# Exchange interaction constant and polariton blueshift

## Statement

A single GaAs quantum well sits in a planar microcavity. Circularly polarised light fills the lower-polariton mode at zero in-plane wavevector with $n$ polaritons per unit area. All excitons then have the same spin configuration.

**Conventions.**

- $E_x$ and $E_c$ are the exciton and cavity-photon energies at zero wavevector and low density. The detuning is $\delta=E_c-E_x$.
- $W$ is the full splitting of the two polariton branches at $\delta=0$.
- $|X|^2$ and $|C|^2=1-|X|^2$ are the exciton and photon fractions of the lower polariton.
- $E_b$ is the exciton binding energy. The radius $a_B$ is defined by the two-dimensional 1s function $\varphi(r)=\sqrt{2/\pi}\,e^{-r/a_B}/a_B$.
- The interaction constant $g_{xx}$ is defined by the interaction energy $\tfrac12 g_{xx}n_x^2$ per area at exciton density $n_x$. The energy of adding one exciton then rises by $g_{xx}n_x$.

**Premises.** The well is strictly two-dimensional, with Coulomb potential $e^2/(4\pi\varepsilon r)$ and parabolic bands. The internal state of the exciton stays 1s (Born level). The photon field is coherent, its coupling to electron–hole pairs is independent of their wavevector, and terms beyond the rotating-wave form are dropped. Results are taken to first order in $n$.

**Result.** The exchange constant is

$$g_{xx}=\kappa E_ba_B^2,\qquad \kappa=8\pi-\frac{5\cdot7\cdot9}{2^9}\,\pi^3, \tag{1}$$

with $\kappa$ = 6.06. The blueshift of the lower polariton is

$$\Delta E=|X|^4g_{xx}n+|X|^3|C|\,\frac{W n}{2n_{\rm sat}},\qquad n_{\rm sat}=\frac{7}{16\pi a_B^2}. \tag{2}$$

The first term comes from the binding lost as pair states are blocked, reduced by the exchange energy between like carriers. The second comes from the loss of oscillator strength as pair states fill.

## Problem

The readings below are made for this exercise and rounded as data are. The slope $\beta=\Delta E/n$ was taken at three detunings, at densities up to $n$ = 2 × 10⁹ cm⁻². The unit eV nm² equals µeV µm².

| $\delta$ (meV) | $\beta$ (eV nm²) | standard error of $\beta$ (eV nm²) |
|---|---|---|
| 4.00 | 4.85 | 0.05 |
| 0 | 1.87 | 0.02 |
| −4.00 | 0.204 | 0.004 |

The splitting is $W$ = 4.00 meV with standard error 0.02 meV. Each of the two nonzero detunings has standard error 0.01 meV. The density scale, common to all slopes, has a relative standard error of 5 %. Apart from this common scale, the errors are independent.

Find $a_B$ and $E_b$ with their standard errors from the first and last rows, and use the middle row as a check.

## Solution

Let $t=|C|/|X|$. For the lower polariton

$$t=\frac{\sqrt{\delta^2+W^2}-\delta}{W},\qquad |X|^2=\frac1{1+t^2}. \tag{3}$$

Dividing (2) by $n|X|^4$ turns the blueshift into a straight line in $t$:

$$y\equiv\beta(1+t^2)^2=g_{xx}+s\,t,\qquad s=\frac{W}{2n_{\rm sat}}=\frac{8\pi}{7}Wa_B^2. \tag{4}$$

The intercept is the exchange constant and the gradient is the saturation constant. With subscript 1 for the first row of data and 2 for the last,

$$s=\frac{y_2-y_1}{t_2-t_1},\qquad g_{xx}=\frac{t_2y_1-t_1y_2}{t_2-t_1}, \tag{5}$$

$$a_B=\sqrt{\frac{7s}{8\pi W}},\qquad E_b=\frac{g_{xx}}{\kappa a_B^2}=\frac{8\pi W}{7\kappa}\,\frac{g_{xx}}{s}. \tag{6}$$

The steps in numbers are:

| quantity | row 1 | row 2 |
|---|---|---|
| $t$ | 0.4142 | 2.414 |
| $\lvert X\rvert^2$ | 0.854 | 0.146 |
| $y$ (eV nm²) | 6.657 | 9.512 |
| share of saturation in $\Delta E$ (%) | 8.88 | 36.2 |

Equation (5) gives $g_{xx}$ = 6.07 eV nm² and $s$ = 1.43 eV nm². Equation (6) then gives

- $a_B$ = 9.97 nm, with standard error 0.49 nm;
- $E_b$ = 10.1 meV, with standard error 0.98 meV.

The corresponding saturation density is $n_{\rm sat}$ = 1.40 × 10¹¹ cm⁻².

**Check with the middle row.** At $\delta=0$, $t=1$ and (4) predicts $\beta=(g_{xx}+s)/4$ = 1.87 eV nm². This differs from the reading 1.87 eV nm² by less than the standard error of that reading.

The exchange and saturation parts of the slope cross at $\delta$ = −8.03 meV, and the exchange part is the larger at all detunings above this. The curves show the two terms of (2) divided by $n$, and their sum $\beta$, against detuning for fixed $W$ = 4.00 meV, $g_{xx}$ = 6.07 eV nm² and $s$ = 1.43 eV nm². The points are the three readings, of which the middle one was not used to find $g_{xx}$ and $s$.

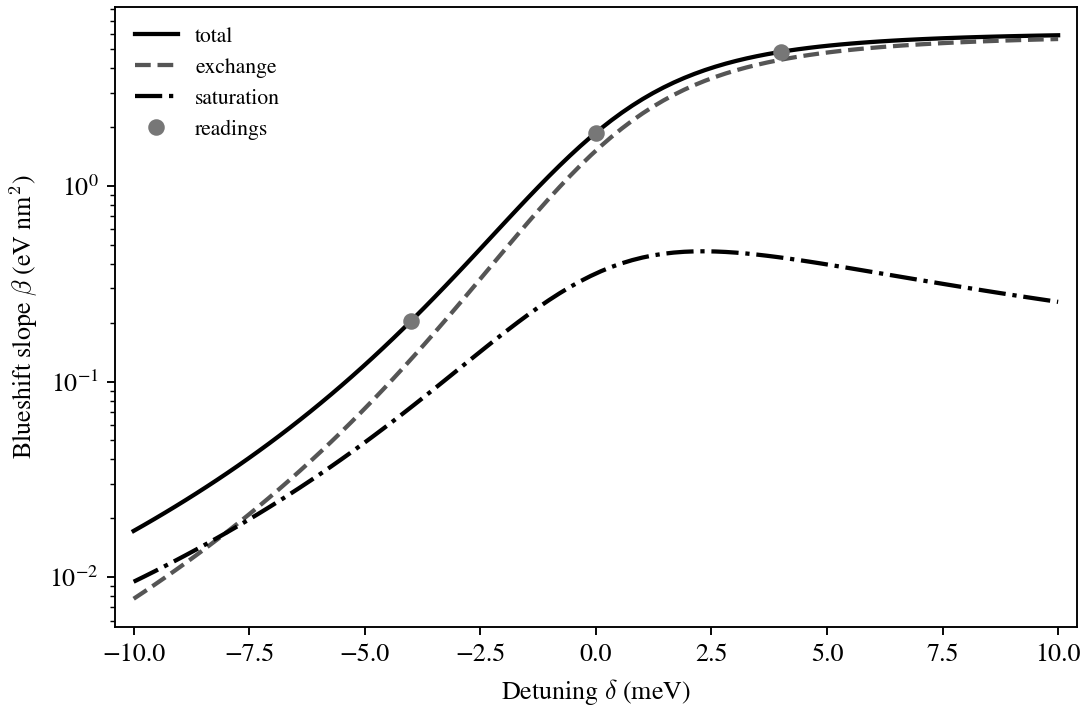

**Check of the low-density premise.** The proof expands in the occupation of pair states, whose largest value is $8\pi a_B^2|X|^2n$. At the highest density of the data and the largest exciton fraction it equals 0.0426, which is below one tenth.

## Proof of the exchange constant

Write $\int_k$ for $\int d^2k/(2\pi)^2$. The exciton function in wavevector space is

$$\varphi_k=\frac{\sqrt{8\pi}\,a_B}{(1+a_B^2k^2)^{3/2}},\qquad \int_k\varphi_k^2=1. \tag{7}$$

With reduced mass $m_r$, the two-dimensional hydrogen problem gives

$$E_b=\frac{\hbar^2}{2m_ra_B^2}=\frac{e^2}{4\pi\varepsilon a_B}. \tag{8}$$

The two free parameters $m_r$ and $\varepsilon$ can thus be replaced by $E_b$ and $a_B$.

**Energy of the many-exciton state.** A coherent population of excitons that respects the Pauli principle is described by

$$|\Psi\rangle=\prod_k\left(u_k+v_k\,e_k^\dagger h_{-k}^\dagger\right)|0\rangle,\qquad u_k^2+v_k^2=1,\qquad v_k=\sqrt{n_x}\,\varphi_k .$$

By (7) its pair density is $\int_kv_k^2=n_x$. The charge density is uniform and neutral, so the direct Coulomb terms at zero momentum transfer cancel. Exchange among the electrons and exchange among the holes contribute equally. With $V_q=e^2/(2\varepsilon q)$ and band gap $E_g$, the energy per area is

$$\mathcal E_x=\int_k\left(E_g+\frac{\hbar^2k^2}{2m_r}\right)v_k^2-\int_k\int_{k'}V_{k-k'}\left(u_kv_ku_{k'}v_{k'}+v_k^2v_{k'}^2\right). \tag{9}$$

For small occupation,

$$u_kv_k=v_k\sqrt{1-v_k^2}=v_k-\tfrac12v_k^3+\dots \tag{10}$$

The terms of first order in $n_x$ add up to $(E_g-E_b)n_x=E_xn_x$. The terms of second order are $n_x^2(I_1-I_2)$, where

$$I_1=\int_k\int_{k'}V_{k-k'}\varphi_k^3\varphi_{k'},\qquad I_2=\int_k\int_{k'}V_{k-k'}\varphi_k^2\varphi_{k'}^2 .$$

Comparison with $\tfrac12g_{xx}n_x^2$ gives $g_{xx}=2(I_1-I_2)$. The positive $I_1$ is the binding lost because occupied pair states are blocked. The term $-I_2$ is the energy gained by exchange between like carriers.

**First integral.** The Schrödinger equation of the exciton in wavevector space reads

$$\int_{k'}V_{k-k'}\varphi_{k'}=E_b(1+a_B^2k^2)\varphi_k .$$

With $x=a_Bk$ this leads to

$$I_1=E_b\int_k(1+a_B^2k^2)\varphi_k^4=E_ba_B^2\,\frac{(8\pi)^2}{2\pi}\int_0^\infty\frac{x\,dx}{(1+x^2)^5}=4\pi E_ba_B^2, \tag{11}$$

because the last integral is $1/8$.

**Second integral.** The Fourier transform of $\varphi_k^2$, with $\rho=r/a_B$, is

$$F(\rho)=4\int_0^\infty\frac{x\,J_0(x\rho)}{(1+x^2)^3}\,dx=\frac{\rho^2}{2}K_2(\rho). \tag{12}$$

In position space $I_2$ is the Coulomb potential averaged over $F^2$:

$$I_2=\int d^2r\,\frac{e^2}{4\pi\varepsilon r}F^2=2\pi E_ba_B^2\int_0^\infty F^2\,d\rho=\frac{\pi}{2}E_ba_B^2\,J,\qquad J=\int_0^\infty\rho^4K_2(\rho)^2\,d\rho .$$

The integral $J$ follows from the Mellin formula

$$\int_0^\infty\rho^{p-1}K_\nu(\rho)^2\,d\rho=\frac{2^{p-3}}{\Gamma(p)}\,\Gamma\!\left(\tfrac p2+\nu\right)\Gamma\!\left(\tfrac p2\right)^2\Gamma\!\left(\tfrac p2-\nu\right),\qquad p>2|\nu| .$$

For $p=5$ and $\nu=2$,

$$J=\frac16\,\Gamma\!\left(\tfrac92\right)\Gamma\!\left(\tfrac52\right)^2\Gamma\!\left(\tfrac12\right)=\frac{5\cdot7\cdot9}{2^9}\,\pi^2 . \tag{13}$$

Hence $g_{xx}=2(4\pi-\pi J/2)E_ba_B^2=\pi(8-J)E_ba_B^2$, which is (1). Since $\kappa>0$, the blocking term exceeds the exchange gain and co-polarised excitons repel.

## Proof of the blueshift

**Saturation.** Let $n_c$ be the photon density. The coupling energy is proportional to the photon amplitude and to the interband polarisation $\int_ku_kv_k$. For the lower branch the relative phase makes it negative. Its low-density form $-W\sqrt{n_cn_x}$ fixes the prefactor:

$$\mathcal E_c=-W\sqrt{n_c}\,\frac{\int_ku_kv_k}{\int_k\varphi_k}. \tag{14}$$

By (10) the polarisation contains the ratio

$$\frac{\int_k\varphi_k^3}{\int_k\varphi_k}=8\pi a_B^2\,\frac{\int_0^\infty x(1+x^2)^{-9/2}dx}{\int_0^\infty x(1+x^2)^{-3/2}dx}=\frac{8\pi a_B^2}{7}, \tag{15}$$

where the two integrals are $1/7$ and $1$. Therefore

$$\mathcal E_c=-W\sqrt{n_cn_x}\left(1-\frac{4\pi a_B^2}{7}n_x\right)=-W\sqrt{n_cn_x}\left(1-\frac{n_x}{4n_{\rm sat}}\right). \tag{16}$$

**Polariton energy.** Insert $n_x=|X|^2n$ and $n_c=|C|^2n$. The total energy per area becomes

$$\mathcal E=E_{LP}\,n+n^2\left[\tfrac12g_{xx}|X|^4+\frac{W}{4n_{\rm sat}}|X|^3|C|\right],$$

where $E_{LP}=|X|^2E_x+|C|^2E_c-W|X||C|$ is the low-density polariton energy. The fractions in (3) minimise $E_{LP}$. A change of the fractions proportional to $n$ therefore alters $\mathcal E$ at order $n^3$, so the low-density fractions suffice here. The energy of adding one polariton is $\partial\mathcal E/\partial n$. Subtracting $E_{LP}$ doubles the bracket and gives (2).

## How errors carry through

**Statement.** Let $d\beta_i$, $d\delta_i$ and $dW$ be small errors of the readings, and define

$$\epsilon_i=(1+t_i^2)^2\,d\beta_i+\left[4\beta_it_i(1+t_i^2)-s\right]dt_i, \tag{17}$$

$$dt_i=-\frac{2t_i^2}{1+t_i^2}\;\frac{1}{W}\left(d\delta_i-\frac{\delta_i}{W}\,dW\right). \tag{18}$$

Then

$$ds=\frac{\epsilon_2-\epsilon_1}{t_2-t_1},\qquad dg_{xx}=\frac{t_2\epsilon_1-t_1\epsilon_2}{t_2-t_1}, \tag{19}$$

$$\frac{da_B}{a_B}=\frac12\left(\frac{ds}{s}-\frac{dW}{W}\right),\qquad \frac{dE_b}{E_b}=\frac{dg_{xx}}{g_{xx}}-\frac{ds}{s}+\frac{dW}{W}. \tag{20}$$

**Proof.** The differential of $y_i=g_{xx}+st_i$ is $dy_i-s\,dt_i=dg_{xx}+t_i\,ds$. The left side is $\epsilon_i$, because $y_i=\beta_i(1+t_i^2)^2$ has the derivative $4\beta_it_i(1+t_i^2)$ with respect to $t_i$. Solving the two equations for $i=1,2$ gives (19).

For (18), equation (3) is equivalent to $t^2+2(\delta/W)t-1=0$ with $t>0$. Differentiation gives

$$\frac{dt}{d(\delta/W)}=-\frac{t}{t+\delta/W}=-\frac{2t^2}{1+t^2},$$

since $\delta/W=(1-t^2)/(2t)$. The differential of $\delta/W$ supplies the remaining factor. Logarithmic differentiation of (6) yields (20).

**Density scale.** An error of the density scale multiplies both slopes by a common factor $1+\eta$. By (5), $g_{xx}$ and $s$ acquire the same factor. To first order $a_B$ changes by the fraction $\eta/2$, while $E_b$ depends on the ratio $g_{xx}/s$ and does not change.

**Error budget.** Each line shows the change caused by raising one reading by its standard error. For the density scale, both slopes are raised by the stated fraction.

| source | change of $a_B$ (nm) | change of $E_b$ (meV) |
|---|---|---|
| $\beta_1$ | −0.12 | 0.38 |
| $\beta_2$ | 0.33 | −0.72 |
| $\delta_1$ | 0.010 | −0.032 |
| $\delta_2$ | −0.090 | 0.20 |
| $W$ | −0.22 | 0.51 |
| density scale | 0.25 | 0 |
| root of the sum of squares | 0.49 | 0.98 |

The sources are independent, so their squares add, which gives the standard errors stated in the solution. The slope $\beta_2$ at negative detuning is the largest single source for both parameters. Its error enters $y_2$ multiplied by $(1+t_2^2)^2=|X_2|^{-4}$, which is 46.6 here, against 1.37 for $\beta_1$.

The relative error of $W$ is 0.50 %, yet it shifts $E_b$ by 5.1 %. The amplification arises because $W$ also fixes the exciton fractions, whose inverse squares convert the slopes into $y_1$ and $y_2$.